\section{Entropy from renormalised frequencies}

To second order in the anharmonicity parameter $\lambda$, the entropy of coupled vibrations is the harmonic entropy evaluated at the temperature-dependent shifted frequencies. The free energy $F$ and the internal energy $U$ do not follow from the same substitution. This page derives both statements and then tests them on one oscillator with a cubic and a quartic term.

\subsection{Premises and conventions}

The Hamiltonian describes a finite number of modes $j$ at fixed volume:
\begin{equation}
H=H_0+\lambda H_3+\lambda^2H_4,\qquad
H_0=\sum_j\hbar\omega_j\left(A_j^\dagger A_j+\tfrac12\right).
\label{eq:H}
\end{equation}
$H_3$ and $H_4$ are homogeneous polynomials of degree three and four in the dimensionless displacements $q_j=(A_j+A_j^\dagger)/\sqrt2$. Their coefficients are real and independent of temperature. The premises are:
\begin{itemize}
\item The total potential confines the motion, so that the partition function exists.
\item No two occupation states $|m\rangle=|m_1,m_2,\dots\rangle$ have the same energy under $H_0$.
\item All quantities are expanded term by term in powers of $\lambda$ at fixed temperature $T$.
\end{itemize}
We write $k$ for the Boltzmann constant, $\beta=1/kT$, and
\begin{equation}
n_j=\frac{1}{e^{\beta\hbar\omega_j}-1},\qquad
\sigma(n)=(n+1)\ln(n+1)-n\ln n .
\label{eq:n}
\end{equation}
The harmonic entropy is $S_0=k\sum_j\sigma(n_j)$. Unless another argument is written, $n_j$ belongs to the unshifted frequency $\omega_j$.

\subsection{Step 1: energy levels}

Reversing the sign of all displacements turns $H(\lambda)$ into $H(-\lambda)$. The two Hamiltonians therefore have the same levels, and since the unperturbed levels are distinct, each level is even in $\lambda$. Non-degenerate perturbation theory gives
\begin{equation}
E_m=E_m^{(0)}+\lambda^2\varepsilon(m)+O(\lambda^4),
\label{eq:E}
\end{equation}
\begin{equation}
\varepsilon(m)=\langle m|H_4|m\rangle
+\sum_{m'\neq m}\frac{|\langle m'|H_3|m\rangle|^2}{E_m^{(0)}-E_{m'}^{(0)}} .
\label{eq:eps}
\end{equation}

The function $\varepsilon$ is a polynomial of degree two in the occupation numbers. For the quartic term this follows because a diagonal element needs two raising and two lowering operators. For the cubic term, let $g_d(m)=|\langle m+d|H_3|m\rangle|^2$ for a change $d$ of the occupation numbers that costs the energy $D$. This is a polynomial of degree at most three. The changes $+d$ and $-d$ together contribute
\begin{equation}
\frac{g_d(m-d)-g_d(m)}{D},
\end{equation}
in which the terms of degree three cancel. The denominators contain neither $m$ nor $T$.

\subsection{Step 2: free energy}

Expanding the Boltzmann factors in $Z=\sum_m e^{-\beta E_m}$ gives $Z=Z_0(1-\beta\lambda^2\langle\varepsilon\rangle_0)+O(\lambda^4)$, where $\langle\dots\rangle_0$ is the harmonic thermal average. With $F=-kT\ln Z$,
\begin{equation}
F=F_0+\lambda^2\Phi(n_1,n_2,\dots)+O(\lambda^4),\qquad \Phi=\langle\varepsilon\rangle_0 .
\label{eq:F}
\end{equation}
The average is taken with a product of the single-mode distributions
\begin{equation}
p_m=\frac{n^m}{(n+1)^{m+1}} .
\label{eq:p}
\end{equation}
Since $\varepsilon$ is independent of temperature, $\Phi$ depends on $T$ through the $n_j$ alone.

\subsection{Step 3: what the shifted frequency means}

The absorption spectrum of the displacement $q_j$ consists of lines at $(E_b-E_a)/\hbar$. Their weights are proportional to $(P_a-P_b)|\langle b|q_j|a\rangle|^2$, where $P_a$ is the thermal probability of level $a$. We define $\omega_j+\Delta_j(T)$ as the weighted mean position of those lines that have nonzero weight at $\lambda=0$ and start from $\omega_j$ there. These are the transitions $m_j\to m_j+1$ with all other occupation numbers unchanged.

At $\lambda=0$ we have $|\langle m_j+1|q_j|m_j\rangle|^2=(m_j+1)/2$. For one mode, with the factor $\tfrac12$ dropped, the weights are
\begin{equation}
W_m=(m+1)(p_m-p_{m+1})=\frac{(m+1)p_m}{n+1},\qquad \sum_mW_m=1 .
\label{eq:W}
\end{equation}
The line positions differ from $\omega_j$ by terms of order $\lambda^2$, so corrections to the weights do not enter the mean at that order. Hence
\begin{equation}
\hbar\Delta_j=\lambda^2\Big\langle\sum_{m_j}W_{m_j}
\left[\varepsilon(m_j+1)-\varepsilon(m_j)\right]\Big\rangle_{\text{other modes}} .
\label{eq:Delta}
\end{equation}

\subsection{Step 4: the shift is a derivative of the free energy}

Differentiating Eq.~\eqref{eq:p} and using $p_{m-1}=p_m(n+1)/n$ gives
\begin{equation}
\frac{\partial p_m}{\partial n}
=p_m\left(\frac mn-\frac{m+1}{n+1}\right)
=\frac{m\,p_{m-1}-(m+1)p_m}{n+1}=W_{m-1}-W_m ,
\label{eq:dp}
\end{equation}
with $W_{-1}=0$. For any polynomial $f(m)$, relabelling the first sum then gives
\begin{equation}
\frac{\partial}{\partial n}\sum_mp_mf(m)
=\sum_m(W_{m-1}-W_m)f(m)=\sum_mW_m\left[f(m+1)-f(m)\right].
\end{equation}
Taking $f=\varepsilon$ as a function of $m_j$ and averaging over the other modes, we obtain
\begin{equation}
\boxed{\;\hbar\Delta_j=\lambda^2\,\frac{\partial\Phi}{\partial n_j}\;}
\label{eq:key}
\end{equation}

\subsection{Step 5: entropy}

Since $S=-dF/dT$ and $\Phi$ depends on $T$ through the $n_j$, Eqs.~\eqref{eq:F} and \eqref{eq:key} give
\begin{equation}
S=S_0-\sum_j\hbar\Delta_j\frac{dn_j}{dT}+O(\lambda^4).
\label{eq:S1}
\end{equation}
We compare this with the response of the harmonic entropy to a change of frequency. From Eq.~\eqref{eq:n}, $d\sigma/dn=\ln[(n+1)/n]=\hbar\omega/kT$. Because $n$ depends on $\omega/T$, we also have $\partial n/\partial T=-(\omega/T)\,\partial n/\partial\omega$. Therefore
\begin{equation}
k\frac{\partial\sigma}{\partial\omega}
=\frac{\hbar\omega}{T}\frac{\partial n}{\partial\omega}
=-\hbar\frac{\partial n}{\partial T}.
\label{eq:dsigma}
\end{equation}
The correction in Eq.~\eqref{eq:S1} is thus the first-order Taylor term of $k\sigma$ for the displacement $\Delta_j$ of the frequency. The next Taylor term is of order $\Delta_j^2$, that is, $\lambda^4$. The result is
\begin{equation}
\boxed{\;S=k\sum_j\left[(\bar n_j+1)\ln(\bar n_j+1)-\bar n_j\ln\bar n_j\right]+O(\lambda^4),
\quad \bar n_j=\frac{1}{e^{\beta\hbar(\omega_j+\Delta_j)}-1}\;}
\label{eq:S}
\end{equation}
Here $\Delta_j$ is taken at the temperature at which $S$ is wanted.

\subsection{Step 6: why $F$ and $U$ behave differently}

The harmonic free energy of one mode is $kT\ln[2\sinh(\beta\hbar\omega/2)]$, and its derivative with respect to $\omega$ is $\hbar(n+\frac12)$. Inserting shifted frequencies into it would change $F$ by $\sum_j\hbar\Delta_j(n_j+\frac12)$, whereas the change derived above is $\lambda^2\Phi$.

\paragraph{Quartic part.} By Wick's theorem for harmonic thermal averages, $\langle H_4\rangle_0$ is a sum of products of two pair averages $\langle q_jq_l\rangle_0=\delta_{jl}(n_j+\frac12)$. It is therefore homogeneous of degree two in the variables $n_j+\frac12$. Euler's theorem and Eq.~\eqref{eq:key} give
\begin{equation}
F_4=\frac12\sum_j\hbar\Delta_j^{(4)}\left(n_j+\tfrac12\right),
\label{eq:F4}
\end{equation}
where $\Delta_j^{(4)}$ is the shift due to $H_4$. This is half of what the substitution gives.

\paragraph{Classical limit.} Let $\hbar\to0$ at fixed $T$ and fixed potential in the physical coordinates. Each $q_j$ is a physical coordinate divided by a length proportional to $\sqrt\hbar$, so $H_4$ carries a factor $\hbar^2$ and $H_3$ a factor $\hbar^{3/2}$. With denominators proportional to $\hbar$, $\Phi$ is $\hbar^2$ times a polynomial of degree two in the $n_j$. Since $\hbar n_j\to kT/\omega_j$, the shifts $\Delta_j$ stay finite. The classical free energy at order $\lambda^2$ is
\begin{equation}
F_{\rm anh}=\lambda^2\left[\langle H_4\rangle_{\rm cl}-\frac{\beta}{2}\langle H_3^2\rangle_{\rm cl}\right].
\end{equation}
The mean square coordinates are proportional to $T$, so both terms are proportional to $T^2$, and $S_{\rm anh}=-2F_{\rm anh}/T$. Equation~\eqref{eq:S1} with $\hbar\,dn_j/dT\to k/\omega_j$ gives $S_{\rm anh}=-k\sum_j\Delta_j/\omega_j$. Together,
\begin{equation}
F_{\rm anh}=\frac{kT}{2}\sum_j\frac{\Delta_j}{\omega_j},\qquad
U_{\rm anh}=F_{\rm anh}+TS_{\rm anh}=-\frac{kT}{2}\sum_j\frac{\Delta_j}{\omega_j}.
\label{eq:cl}
\end{equation}
The substitution would give twice this $F_{\rm anh}$ and no change of $U$, because the classical harmonic energy $kT$ per mode does not contain the frequency.

\paragraph{Internal energy in general.} The substitution gives the correct $S$ to order $\lambda^2$. Because $U=F+TS$, its error in $U$ at this order equals its error in $F$.

\subsection{One oscillator with cubic and quartic terms}

For a single mode with momentum $p$ conjugate to $q$, $[q,p]=i$, take
\begin{equation}
H=\hbar\omega\left[\tfrac12(p^2+q^2)+\lambda c_3q^3+\lambda^2c_4q^4\right],\qquad c_4>0 .
\label{eq:one}
\end{equation}
The squared matrix elements of $q^3$ from $|m\rangle$ are $(m+1)(m+2)(m+3)/8$ to $m+3$, $9(m+1)^3/8$ to $m+1$, $9m^3/8$ to $m-1$ and $m(m-1)(m-2)/8$ to $m-3$. Dividing by the energy differences $-3,-1,1,3$ in units of $\hbar\omega$ and adding gives $-(30m^2+30m+11)/8$.

For the quartic term, $q^2|m\rangle$ has components $\frac12\sqrt{(m+1)(m+2)}$, $m+\frac12$ and $\frac12\sqrt{m(m-1)}$. The sum of their squares is $\langle m|q^4|m\rangle=\frac34(2m^2+2m+1)$. Thus
\begin{equation}
\frac{\varepsilon(m)}{\hbar\omega}=\frac{3c_4}{4}(2m^2+2m+1)-\frac{c_3^2}{8}(30m^2+30m+11).
\end{equation}
With $\langle m\rangle_0=n$ and $\langle m^2\rangle_0=2n^2+n$, the average is
\begin{equation}
\frac{\Phi}{\hbar\omega}=\frac{3c_4}{4}(2n+1)^2-\frac{c_3^2}{8}\left[15(2n+1)^2-4\right],
\label{eq:Phi1}
\end{equation}
and Eq.~\eqref{eq:key} yields
\begin{equation}
\frac{\Delta}{\omega}=3\lambda^2\left(c_4-\tfrac52c_3^2\right)(2n+1).
\label{eq:D1}
\end{equation}
Combining the last two equations gives
\begin{equation}
\lambda^2\Phi=\tfrac12\hbar\Delta\left(n+\tfrac12\right)+\tfrac12\lambda^2c_3^2\hbar\omega .
\end{equation}
The cubic term adds a constant to the form of Eq.~\eqref{eq:F4}. This constant enters $F$ and $U$ but drops out of $S$.

\subsection{Numerical illustration}

Assume $\hbar\omega=$ 30 meV, $c_3=$ 0.5, $c_4=$ 1 and $\lambda=$ 0.02. At $T=$ 300 K the occupation number is $n=$ 0.456, and Eq.~\eqref{eq:D1} gives $\hbar\Delta=$ 0.0258 meV.

For comparison, Eq.~\eqref{eq:one} is represented as a matrix in the lowest 50 harmonic states. From this matrix we compute $Z=\mathrm{Tr}\,e^{-\beta H}$, $U=\mathrm{Tr}(He^{-\beta H})/Z$ and $S=k\ln Z+U/T$, without an expansion in $\lambda$. Reducing the basis to 40 states changes $S$ by less than one part in $10^9$. The entropy changes relative to the harmonic oscillator, in units of $k$, are:

\begin{center}
\begin{tabular}{lll}
$\lambda$ & matrix & Eq.~\eqref{eq:S}\\
\hline
0.02 & −7.844 × 10⁻⁴ & −7.699 × 10⁻⁴\\
0.010 & −1.935 × 10⁻⁴ & −1.925 × 10⁻⁴
\end{tabular}
\end{center}

Halving $\lambda$ reduces the difference between the two columns by a factor of 15.7, close to the factor $2^4=16$ of a remainder of order $\lambda^4$.

For $\lambda=$ 0.02, the changes of $F$ and $U$ in meV are:

\begin{center}
\begin{tabular}{llll}
 & matrix & order $\lambda^2$ & harmonic formula at $\omega+\Delta$\\
\hline
$F$ & 0.0140 & 0.0138 & 0.0247\\
$U$ & −0.00630 & −0.00607 & 0.00478
\end{tabular}
\end{center}

The order-$\lambda^2$ column uses $\lambda^2\Phi$ for $F$ and $\lambda^2\Phi-T\hbar\Delta\,dn/dT$ for $U$. In this model the harmonic formula at the shifted frequency overestimates the change of $F$ and gives the wrong sign for the change of $U$, while the same substitution reproduces the entropy change to within 3 percent.

The two curves for $TS$ nearly coincide, whereas those for $F$ and for $U$ separate as the temperature rises. The change of $U$ from the matrix turns negative on heating, while the harmonic formula at $\omega+\Delta$ keeps it positive. Plotted are the changes relative to the harmonic oscillator against $T$, with $\hbar\omega=$ 30 meV, $c_3=$ 0.5, $c_4=$ 1 and $\lambda=$ 0.02 held fixed and $\Delta$ evaluated at each temperature.

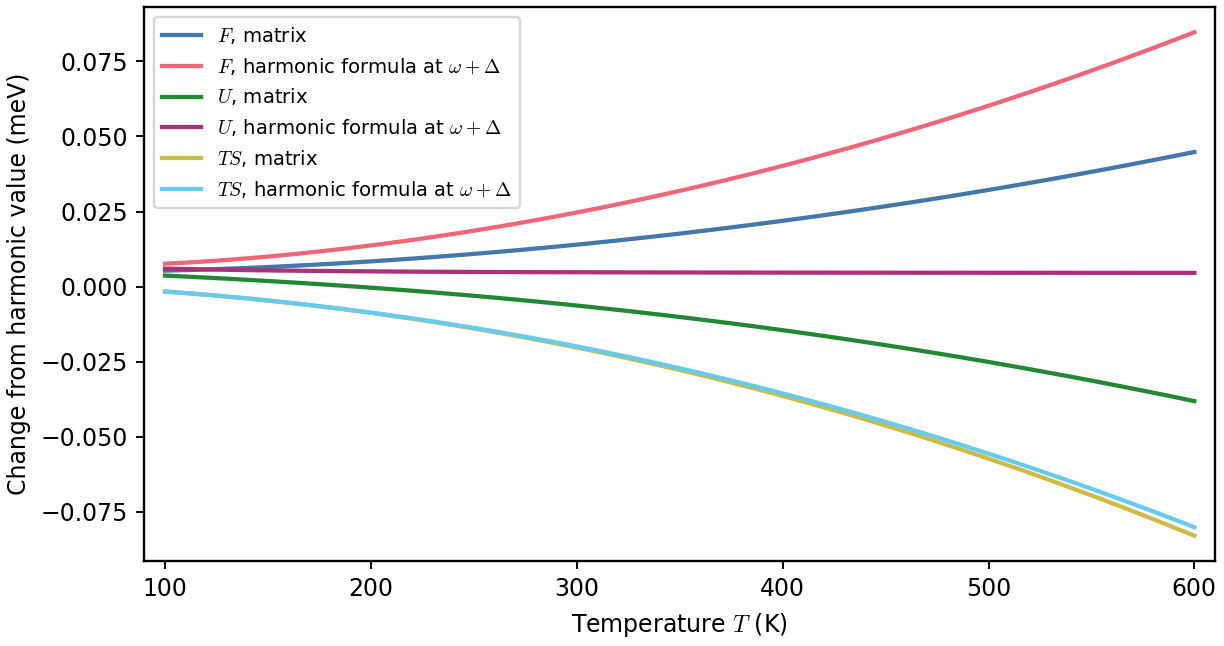

